# Appendix: Response of the orthoborate vibrations to changes of mass and force field

## A.1 The question

The orthoborate ion $\mathrm{BO_3^{3-}}$ of $\mathrm{LaBO_3}$ is modelled as a free planar XY₃ unit (X = B, Y = O) of symmetry $D_{3h}$, with bond length $r$ and a harmonic potential. Its six vibrations are $\nu_1(A_1')$, $\nu_2(A_2'')$ and two degenerate $E'$ pairs, the upper $\nu_3$ and the lower $\nu_4$. Starting from $^{11}\mathrm{B}\,^{16}\mathrm{O}_3$, in which direction and how far does each wavenumber move under the following changes?

- (a) $^{11}\mathrm B$ is replaced by $^{10}\mathrm B$.
- (b) All three $^{16}\mathrm O$ are replaced by $^{18}\mathrm O$.
- (c) The stretching constant of all three bonds rises by $\delta f$ = 30 N/m.
- (d) The stretch–bend constant $F_{34}/r$, defined below, rises by 10 N/m.
- (e) The stretching constant of one bond rises by $\delta f$, as in a model site that makes this bond inequivalent.

Each change is made singly and at fixed equilibrium geometry. The force field is taken to be independent of the masses (Born–Oppenheimer approximation).

## A.2 Secular equations

Let $\mu_X$ and $\mu_Y$ be the reciprocal masses, and $\mathbf u_X$ and $\mathbf u_i$ the displacements of boron and of oxygen $i$. The oxygens are numbered counterclockwise about the normal $\mathbf z$. The unit vector $\mathbf e_i$ points from boron to oxygen $i$, and $\mathbf t_i=\mathbf z\times\mathbf e_i$. To first order the bond lengths and bond directions change by

$$\Delta r_i=\mathbf e_i\cdot(\mathbf u_i-\mathbf u_X),\qquad \Delta\theta_i=\mathbf t_i\cdot(\mathbf u_i-\mathbf u_X)/r .$$

The angle opposite bond 1 changes by $\Delta\alpha_1=\Delta\theta_3-\Delta\theta_2$, and the others follow cyclically. With $\sum_i\mathbf e_i=0$ and $\mathbf t_3-\mathbf t_2=\sqrt3\,\mathbf e_1$, the symmetry coordinates are

$$S_1=\frac{\Delta r_1+\Delta r_2+\Delta r_3}{\sqrt3}=\frac1{\sqrt3}\sum_i\mathbf e_i\cdot\mathbf u_i,\qquad h=\mathbf z\cdot\Big(\mathbf u_X-\frac13\sum_i\mathbf u_i\Big),$$

$$S_{3a}=\frac{2\Delta r_1-\Delta r_2-\Delta r_3}{\sqrt6}=\frac{2\mathbf e_1\cdot\mathbf u_1-\mathbf e_2\cdot\mathbf u_2-\mathbf e_3\cdot\mathbf u_3}{\sqrt6}-\sqrt{\frac32}\,\mathbf e_1\cdot\mathbf u_X,$$

$$S_{4a}=\frac{2\Delta\alpha_1-\Delta\alpha_2-\Delta\alpha_3}{\sqrt6}=\sqrt{\frac32}\,\frac{\mathbf t_3\cdot\mathbf u_3-\mathbf t_2\cdot\mathbf u_2}{r}-\frac{3\,\mathbf e_1\cdot\mathbf u_X}{\sqrt2\,r},$$

with partners $S_{3b}=(\Delta r_2-\Delta r_3)/\sqrt2$ and $S_{4b}=(\Delta\alpha_2-\Delta\alpha_3)/\sqrt2$. The coordinate $h$ is the pyramid height. The potential $V$ is given by

$$V=\frac12\Big[F_{11}S_1^2+k_hh^2+\sum_{s=a,b}\left(F_{33}S_{3s}^2+2F_{34}S_{3s}S_{4s}+F_{44}S_{4s}^2\right)\Big].$$

Writing the stretching part of the bracket as $f_r\sum_i\Delta r_i^2+2f_{rr}\sum_{i<j}\Delta r_i\Delta r_j$ gives $F_{11}=f_r+2f_{rr}$ and $F_{33}=f_r-f_{rr}$.

In Wilson's method the quantities $\lambda=(2\pi c\tilde\nu)^2$, for wavenumber $\tilde\nu$, are the eigenvalues of $GF$. An element of $G$ is the scalar product of the coefficient vectors of two coordinates, weighted by the reciprocal mass and summed over the atoms. The nondegenerate modes therefore have

$$\lambda_1=\mu_Y(f_r+2f_{rr}),\qquad \lambda_2=k_h\left(\mu_X+\frac{\mu_Y}{3}\right).\tag{A1}$$

From here on $G$ and $F$ denote the $2\times2$ blocks of $E'$, which are the same for $a$ and $b$:

$$G_{33}=\mu_Y+\frac32\mu_X,\qquad G_{34}=\frac{3\sqrt3\,\mu_X}{2r},\qquad G_{44}=\frac{3\mu_Y+\frac92\mu_X}{r^2}.\tag{A2}$$

The oxygens drop out of $G_{34}$ because $\mathbf e_i\cdot\mathbf t_i=0$, and its positive sign belongs to the phases chosen above. The terms in $\mu_X^2$ cancel in $\det G$, so the secular equation is $\lambda^2-T\lambda+D=0$ with

$$T=\lambda_3+\lambda_4=G_{33}F_{33}+2G_{34}F_{34}+G_{44}F_{44},\qquad D=\lambda_3\lambda_4=\frac{3\mu_Y(\mu_Y+3\mu_X)}{r^2}\det F.\tag{A3}$$

The assumed model parameters are $r$ = 1.4 Å, $f_r$ = 600 N/m, $f_{rr}$ = 100 N/m, $k_h$ = 300 N/m, $F_{34}/r$ = −50 N/m and $F_{44}/r^2$ = 70 N/m. They make the potential positive definite, and all numerical results belong to this model. The masses are 11.009 and 10.013 amu for $^{11}\mathrm B$ and $^{10}\mathrm B$, and 15.995 and 17.999 amu for $^{16}\mathrm O$ and $^{18}\mathrm O$. The starting wavenumbers $\tilde\nu_1$ to $\tilde\nu_4$ are then 921, 754, 1279 and 600 cm⁻¹.

## A.3 Predictions by reasoning

The roots are the stationary values of $x^{\mathsf T}Fx/x^{\mathsf T}G^{-1}x$. By the Courant–Fischer theorem, adding a positive semidefinite matrix to $F$ or $G$ lowers no root. Each reciprocal mass multiplies a Gram matrix in $G$, so neither a lighter atom nor a stiffer bond can lower a frequency. First-order sizes follow by differentiating the secular equation:

$$\delta\lambda_k=\frac{\lambda_k\,\delta T-\delta D}{2\lambda_k-T}\quad(k=3,4),\qquad \frac{\delta\tilde\nu_k}{\tilde\nu_k}=\frac{\delta\lambda_k}{2\lambda_k}.\tag{A4}$$

The denominator $2\lambda_k-T$ equals $\lambda_3-\lambda_4$ for $k=3$ and its negative for $k=4$.

**(a) Lighter boron.** Define $w_k=\partial\ln\lambda_k/\partial\ln\mu_X$, so that $\delta\tilde\nu_k/\tilde\nu_k=\tfrac12w_k\,\delta\mu_X/\mu_X$. Equations (A1) and (A3) give

$$w_1=0,\qquad w_2=w_3+w_4=\frac{3\mu_X}{\mu_Y+3\mu_X}.$$

Thus $\nu_1$ stays fixed, $\nu_2$ rises, and the two $E'$ modes share between them the fractional rise of $\nu_2$. The force field decides the shares, since (A4) gives

$$w_3=\frac{\mu_X\left(\frac32F_{33}+3\sqrt3\,F_{34}/r+\frac92F_{44}/r^2\right)-w_2\lambda_4}{\lambda_3-\lambda_4}.$$

Here $w_2$ = 0.813, $w_3$ = 0.744 and $w_4$ = 0.069. With $\mu_X$ larger by 9.95 %, $\nu_2$ should rise by 4.0 %, $\nu_3$ by 3.7 % and $\nu_4$ by 0.35 %.

**(b) Heavier oxygen.** Each root is homogeneous of degree one in $\mu_X$ and $\mu_Y$, so Euler's theorem gives $\partial\ln\lambda_k/\partial\ln\mu_Y=1-w_k$. All four modes fall, and the ranking of the fractional shifts is the reverse of that in (a): $\nu_1$ responds most, followed by $\nu_4$, $\nu_3$ and $\nu_2$. With $\mu_Y$ smaller by 11.1 %, $\nu_1$ should fall by 5.6 %.

**(c) Three stiffer bonds.** Both $F_{11}$ and $F_{33}$ gain $\delta f$. The mode $\nu_2$ stays fixed, and $\nu_1$ rises by the fraction $\delta f/2F_{11}$, or 1.9 %. For the $E'$ modes,

$$\frac{\partial\lambda_k}{\partial F_{33}}=G_{33}\,\frac{\lambda_k-\Lambda_c}{2\lambda_k-T},\qquad \Lambda_c=\frac{F_{44}\det G}{G_{33}}.$$

Neither derivative can be negative, so $\lambda_4\le\Lambda_c$. Because $\Lambda_c$ does not contain $F_{33}$, no stiffening of the bonds lifts $\nu_4$ above the corresponding wavenumber, 613 cm⁻¹, which lies 13 cm⁻¹ above its starting value. The two derivatives add up to $G_{33}$, and the upper root takes 98.8 % of this sum. The $E'$ response should therefore appear mainly in $\nu_3$.

The bound $\lambda_4\le\Lambda_c$ shows in the figure, where the wavenumbers of $^{11}\mathrm B\,^{16}\mathrm O_3$ from (A1) and (A3) are plotted against $\delta f$ with the other force constants held fixed. For much softer bonds $\nu_4$ responds strongly, but it levels off below 613 cm⁻¹ as they stiffen. The starting ion already lies on this plateau, so stiffer bonds raise $\nu_3$ and $\nu_1$ but hardly move $\nu_4$, while $\nu_2$ stays fixed throughout.

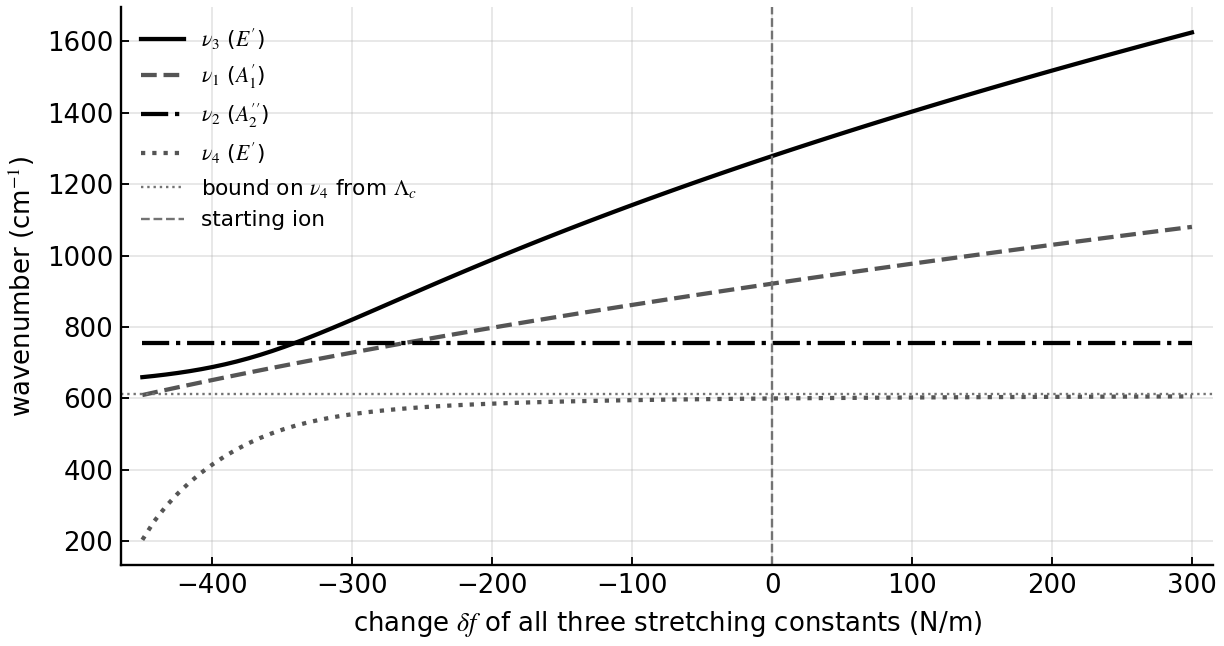

**(d) Changed stretch–bend coupling.** This change of $F$ is indefinite, so the Courant–Fischer argument fixes no sign. Equation (A4) gives

$$\frac{\partial\lambda_k}{\partial F_{34}}=2G_{34}\,\frac{\lambda_k-\Lambda_d}{2\lambda_k-T},\qquad \Lambda_d=-\frac{F_{34}\det G}{G_{34}}.$$

In the model $\Lambda_d$ corresponds to 475 cm⁻¹ and lies below both roots. Hence $\nu_3$ rises and $\nu_4$ falls. By (A1), $\nu_1$ and $\nu_2$ stay fixed.

**(e) One stiffer bond.** Since $\Delta r_1=S_1/\sqrt3+\sqrt{2/3}\,S_{3a}$, the potential $V$ gains one half of

$$\delta f\,\Delta r_1^2=\delta f\left(\frac13S_1^2+\frac{2\sqrt2}{3}S_1S_{3a}+\frac23S_{3a}^2\right).\tag{A5}$$

It contains neither $h$ nor the $b$ coordinates, so $\nu_2$, $\nu_{3b}$ and $\nu_{4b}$ stay fixed. The cross term couples modes of different frequency and contributes nothing in first order. Thus $\nu_1$ should rise by one third of its shift in (c), and $\nu_{3a}$ and $\nu_{4a}$ by two thirds of theirs. Both degenerate pairs split.

## A.4 Calculation

For (a) to (d), the changed parameters are inserted in (A1) and in $\lambda_{3,4}=\tfrac12\big(T\pm\sqrt{T^2-4D}\big)$. For (e), the $3\times3$ problem in $S_1$, $S_{3a}$ and $S_{4a}$ is diagonalised with (A5) added and the kinetic matrix unchanged. The table lists the resulting shifts in cm⁻¹, with the first-order predictions in parentheses. In row (e) the $E'$ entries refer to the $a$ components and equal the splittings.

| Change | $\delta\tilde\nu_1$ | $\delta\tilde\nu_2$ | $\delta\tilde\nu_3$ | $\delta\tilde\nu_4$ |
|---|---|---|---|---|
| (a) $^{10}\mathrm B$ | 0 | 29.9 (30.5) | 46.6 (47.3) | 1.89 (2.07) |
| (b) $^{18}\mathrm O_3$ | -52.8 (-51.3) | -7.87 (-7.83) | -18.2 (-18.2) | -32.2 (-31.1) |
| (c) three bonds | 17.1 (17.3) | 0 | 38.5 (39.1) | 0.97 (1.04) |
| (d) coupling | 0 | 0 | 34.5 (34.6) | -7.71 (-7.01) |
| (e) one bond | 5.30 (5.76) | 0 | 26.1 (26.1) | 0.65 (0.69) |

Every predicted sign is confirmed. The largest difference between a first-order prediction and the calculated shift is 9.7 % of that shift.

The five changes leave distinct patterns. The isotopic substitutions move $\nu_2$, upward in (a) and downward in (b), whereas the three changes of force field leave it fixed. Among these three, (c) raises $\nu_1$, $\nu_3$ and $\nu_4$ without splitting, (d) drives $\nu_3$ and $\nu_4$ apart, and (e) lifts the degeneracy.

Finally, dividing the product in (A3) by $\lambda_1\lambda_2$ from (A1) removes both masses:

$$\frac{\tilde\nu_3\tilde\nu_4}{\tilde\nu_1\tilde\nu_2}=\frac3r\sqrt{\frac{\det F}{k_h(f_r+2f_{rr})}}.$$

This ratio is 1.104 for the starting ion and after (a) or (b), and it becomes 1.118 after (c) and 1.119 after (d). Within the harmonic $D_{3h}$ model, a change of this ratio therefore cannot come from the masses.